Equivalent inclusion method for an ellipsoidal inhomogeneity

STATEMENT

An infinite, homogeneous elastic medium of stiffness C0 contains one ellipsoid of stiffness C1, bonded to it. Far away the strain tends to a uniform value e0. Then the strain inside the ellipsoid is uniform and equals

e = [I + S C0⁻¹ (C1 − C0)]⁻¹ e0.   (1)

Here I is the identity on symmetric second-rank tensors and S is the Eshelby tensor, which depends on C0 and on the orientation and axis ratios of the ellipsoid.

If the ellipsoid is a sphere and both materials are isotropic, with bulk moduli K0, K1, shear moduli μ0, μ1 and Poisson ratio ν0 of the medium, the pressure and the deviatoric strain e′ inside are

p_in/p0 = K1 (3K0 + 4μ0) / [K0 (3K1 + 4μ0)],   (2)

e′_in = e′_0 / [1 + β(μ1/μ0 − 1)],   β = 2(4 − 5ν0) / [15(1 − ν0)].   (3)

The ratio (2) refers to a remote pressure p0 ≠ 0.

PREMISES AND CONVENTIONS

Strains are small and both materials are linearly elastic. C0 and C1 have the usual index symmetries and are positive definite. There are no body forces, and without remote load the whole body is free of stress. Bonding means that the displacement u is continuous across the interface. Equilibrium, ∂_j σ_ij = 0, holds in all space in the sense of distributions, which includes continuity of traction at the interface. The remote condition is that u − e0·x falls off as r⁻² and its gradient as r⁻³.

Repeated indices are summed. Tensile stress is positive, and the pressure is p = −σ_kk/3. A fourth-rank tensor acts on a second-rank one by contraction of an index pair. The unit second-rank tensor is δ. A prime on a tensor marks its deviatoric (traceless) part; a prime on x marks an integration point.

PROOF

Step 1. An auxiliary problem: the inclusion with eigenstrain

Let all space have stiffness C0, and let a uniform stress-free strain e*, the eigenstrain, be prescribed inside the ellipsoid E. With χ = 1 in E and χ = 0 outside, the stress is σ = C0(ε − e*χ), where ε is the total strain. Write τ = C0 e*. Equilibrium becomes

C0_ijkl ∂_j ∂_l u_k = τ_ij ∂_j χ.   (4)

The Green function G of the medium is defined by C0_ijkl ∂_j ∂_l G_km = −δ_im δ(x), where δ(x) is the Dirac function. The right side of (4) corresponds to a body force −τ_ij ∂_j χ. Moving the derivative from χ to the convolution gives

u_k(x) = −τ_ij ∂_j Φ_ki(x),   Φ_ki(x) = ∫_E G_ki(x − x′) d³x′.   (5)

Step 2. The Green function as a sum of plane waves

Let n be a unit vector and dΩ its element of solid angle. Taking the polar axis along x gives ∫ δ(n·x) dΩ = 2π/r. Since ∇²(1/r) = −4π δ(x),

δ(x) = −(1/8π²) ∇² ∫ δ(n·x) dΩ = −(1/8π²) ∫ δ″(n·x) dΩ.

Define the matrix N_ik(n) = C0_ijkl n_j n_l. It is positive definite because C0 is, so it has an inverse. Then

G_ik(x) = (1/8π²) ∫ N⁻¹_ik(n) δ(n·x) dΩ.   (6)

To verify this, apply C0_ijkl ∂_j ∂_l to G_km. Each derivative of δ(n·x) brings down a factor n, so N multiplies N⁻¹ and leaves δ_im (1/8π²) ∫ δ″(n·x) dΩ = −δ_im δ(x).

G is homogeneous of degree −1 and smooth away from the origin. Hence the displacement (5) falls off as r⁻² and its gradient as r⁻³. Because ∇G is locally integrable, the displacement (5) is also continuous.

Step 3. The strain in the inclusion is uniform

Insert (6) into (5). The integral over E turns δ(n·x − n·x′) into the area A(s) of the cross-section of E by the plane n·x′ = s, taken at s = n·x:

Φ_ki(x) = (1/8π²) ∫ N⁻¹_ki(n) A(n·x) dΩ.

Let E have semi-axes a, b, c along the coordinate axes, and put h(n) = √(a²n₁² + b²n₂² + c²n₃²). Stretching the axes maps E to the unit ball and the plane to one at distance s/h from its centre. The cross-section of the unit ball there has area π(1 − s²/h²). The stretch multiplies volumes by abc, and a layer of thickness ds corresponds to one of thickness ds/h in the ball. Therefore

A(s) = (π abc/h)(1 − s²/h²) for |s| < h,   A″(s) = −2π abc/h³.

Every interior point x satisfies |n·x| < h(n) for all n, because it is the image of a point at distance less than 1 from the centre of the ball. So A″ does not depend on x inside E. Differentiating (5) once more gives, for x in E,

∂_l u_k = ∫ W(n) N⁻¹_ki(n) n_j n_l τ_ij dΩ,   W(n) = abc / (4π h³).   (7)

The right side contains no x: the strain in the inclusion is uniform. This is Eshelby's theorem, obtained here for any positive definite C0. The part of (7) symmetric in k and l defines a linear map P with strain = Pτ. With τ = C0 e* the strain in the inclusion is

ε = S e*,   S = P C0.   (8)

A common factor in a, b and c cancels from W, so the size of the ellipsoid does not enter S. The weight W integrates to 1: the ellipsoid with semi-axes 1/a, 1/b, 1/c has radius 1/h(n) in direction n, and its volume ∫ dΩ/(3h³) equals 4π/(3abc).

Step 4. Replacing the inhomogeneity by an inclusion

Add the uniform strain e0 to the field of Step 1. The interior strain becomes

e = e0 + S e*,   (9)

and the interior stress is C0(e − e*). In the ellipsoid of stiffness C1 the same strain would produce the stress C1 e. Choose e* so that the two agree:

C1 e = C0 (e − e*),   that is,   e* = −C0⁻¹ (C1 − C0) e.   (10)

Outside E both problems have stiffness C0 and no eigenstrain. With the choice (10) the displacement and the stress therefore coincide in all space. Since the inclusion field is in equilibrium, continuous and of the required decay, it solves the inhomogeneity problem. Inserting (10) into (9) gives

[I + S C0⁻¹ (C1 − C0)] e = e0.   (11)

Step 5. Uniqueness and existence of the inverse

Suppose two displacement fields solve the inhomogeneity problem for the same e0. Their difference w falls off as r⁻² and its stress as r⁻³. Let C(x) be C1 in E and C0 outside. By equilibrium and the divergence theorem, the integral of ε(w)·C(x)ε(w) over a ball of radius R equals the work of the surface tractions on w. That surface integral is of order R² · R⁻² · R⁻³ and vanishes as R → ∞. Because C(x) is positive definite, ε(w) = 0 everywhere. So w is a rigid motion, and since it decays it is zero. The solution is unique.

Now let v be a strain for which the left side of (11) vanishes. Prescribe e* = −C0⁻¹(C1 − C0)v with e0 = 0. The interior strain is S e* = −S C0⁻¹(C1 − C0)v = v, so (10) is satisfied and this field solves the inhomogeneity problem without remote load. The zero field solves it too, and uniqueness gives v = 0. A linear map on a finite-dimensional space that sends no vector but zero to zero has an inverse. Equation (11) can thus be solved for e, which proves (1).

Step 6. The Eshelby tensor of a sphere in an isotropic medium

For a sphere h is the radius and W = 1/4π, so (7) is a plain average over directions, written ⟨…⟩. With the Lamé constant λ0 = K0 − 2μ0/3,

N = μ0 δ + (λ0 + μ0) nn,   N⁻¹ = (1/μ0) [δ − nn/(2(1 − ν0))],   (12)

where nn has the components n_i n_k. Multiplication with (nn)(nn) = nn confirms the inverse, since (λ0 + μ0)/(λ0 + 2μ0) = 1/(2(1 − ν0)).

The averages needed follow from isotropy and contraction:

⟨n_i n_j⟩ = δ_ij/3,   ⟨n_i n_j n_k n_l⟩ = (δ_ij δ_kl + δ_ik δ_jl + δ_il δ_jk)/15.

Hydrostatic part. For e* = tδ one has τ = 3K0 t δ. By (12), N⁻¹n = n/(λ0 + 2μ0), and (7) gives

ε = 3K0 t ⟨nn⟩/(λ0 + 2μ0) = α t δ,   α = 3K0/(3K0 + 4μ0),   (13)

because λ0 + 2μ0 = K0 + 4μ0/3.

Deviatoric part. For a traceless symmetric e* = d one has τ = 2μ0 d, and (7) gives

ε_kl = 2 d_kj ⟨n_j n_l⟩ − d_ij ⟨n_i n_j n_k n_l⟩/(1 − ν0) = [2/3 − 2/(15(1 − ν0))] d_kl.

In the second average the term with δ_ij vanishes with the trace of d, and the other two give 2d_kl/15. The bracket is (10(1 − ν0) − 2)/(15(1 − ν0)), which is β of (3).

So S multiplies hydrostatic strains by α and deviatoric strains by β.

Step 7. The sphere formulas

An isotropic stiffness multiplies the hydrostatic part of a strain by three times the bulk modulus and the deviatoric part by twice the shear modulus. Hence C0⁻¹(C1 − C0) multiplies them by K1/K0 − 1 and μ1/μ0 − 1. Equation (1) splits into two scalar equations. The deviatoric one is (3). The hydrostatic one is

tr e / tr e0 = 1/[1 + α(K1/K0 − 1)] = (3K0 + 4μ0)/(3K1 + 4μ0).   (14)

With p_in = −K1 tr e and p0 = −K0 tr e0, multiplication of (14) by K1/K0 gives (2). This completes the proof.

CONSEQUENCES

Subtracting 1 from (2) gives

p_in/p0 − 1 = 4μ0 (K1 − K0) / [K0 (3K1 + 4μ0)].   (15)

For p0 > 0, a sphere with K1 > K0 carries a higher pressure than the remote medium. The excess vanishes as μ0 → 0. For K1 → ∞ the ratio (2) tends to 1 + 4μ0/(3K0).

The deviatoric stress is 2μ times the deviatoric strain, so (3) gives

σ′_in = (μ1/μ0) σ′_0 / [1 + β(μ1/μ0 − 1)].   (16)

NUMERICAL ILLUSTRATION: RUBY SPHERE IN AN NaCl PRESSURE MEDIUM

The medium is modelled as a homogeneous isotropic solid whose moduli are formed from the elastic constants of NaCl. Compiled values at 300 K (X. Wang et al. 2016) are C11 = 49.5 GPa, C12 = 13.11 GPa and C44 = 12.66 GPa. A cubic crystal under the strain tδ has the stress (C11 + 2C12)tδ, so

K0 = (C11 + 2C12)/3 = 25.2 GPa.

For the shear modulus the model assumes the arithmetic mean of the Voigt and Reuss values,

μ_V = (C11 − C12 + 3C44)/5 = 14.9 GPa,

1/μ_R = [4/(C11 − C12) + 3/C44]/5,   μ_R = 14.4 GPa,

which gives μ0 = 14.6 GPa. From ν0 = (3K0 − 2μ0)/(6K0 + 2μ0) follow ν0 = 0.257, α = 0.564 and β = 0.487.

The ruby sphere is modelled as isotropic, with assumed moduli K1 = 250 GPa and μ1 = 160 GPa. It is bonded to the medium, and all moduli are held constant under load.

The remote load is a pressure p0 = 0.1 GPa together with a differential stress t0 = 0.01 GPa. The differential stress is the lateral minus the axial normal stress, so the axis is the direction of stronger compression.

Pressure. Equation (2) gives p_in/p0 = 1.65, hence p_in = 0.165 GPa. The volume of the sphere shrinks by p_in/K1 = 0.0658 %, that of the remote medium by p0/K0 = 0.396 %. The sphere contracts less, yet its pressure is higher.

Differential stress. Equation (3) gives a deviatoric strain ratio of 0.171. By (16) the deviatoric stress, and with it the differential stress, is multiplied by 1.87. The differential stress in the sphere is 0.0187 GPa.

In this model the sphere therefore reports neither the remote pressure nor the remote differential stress: both are raised, the differential stress by the larger factor. To recover the remote pressure from the pressure in the sphere, one multiplies the latter by p0/p_in = 0.608.

At equal modulus ratios K1/K0 = μ1/μ0 the differential stress in the sphere departs more from its remote value than the pressure does, upward for a stiffer sphere and downward for a softer one. The curves show the pressure ratio (2) against K1/K0 and the differential stress ratio from (16) against μ1/μ0, with the medium held at K0 = 25.2 GPa and μ0 = 14.6 GPa. The points mark the ruby sphere, for which K1/K0 = 9.90 and μ1/μ0 = 10.9.

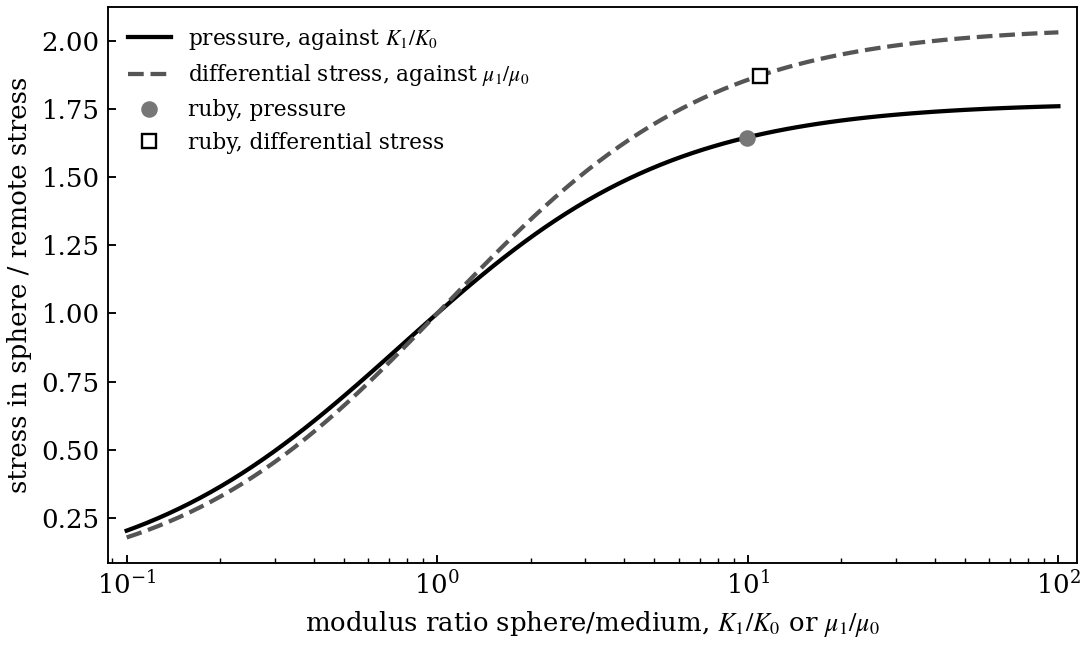

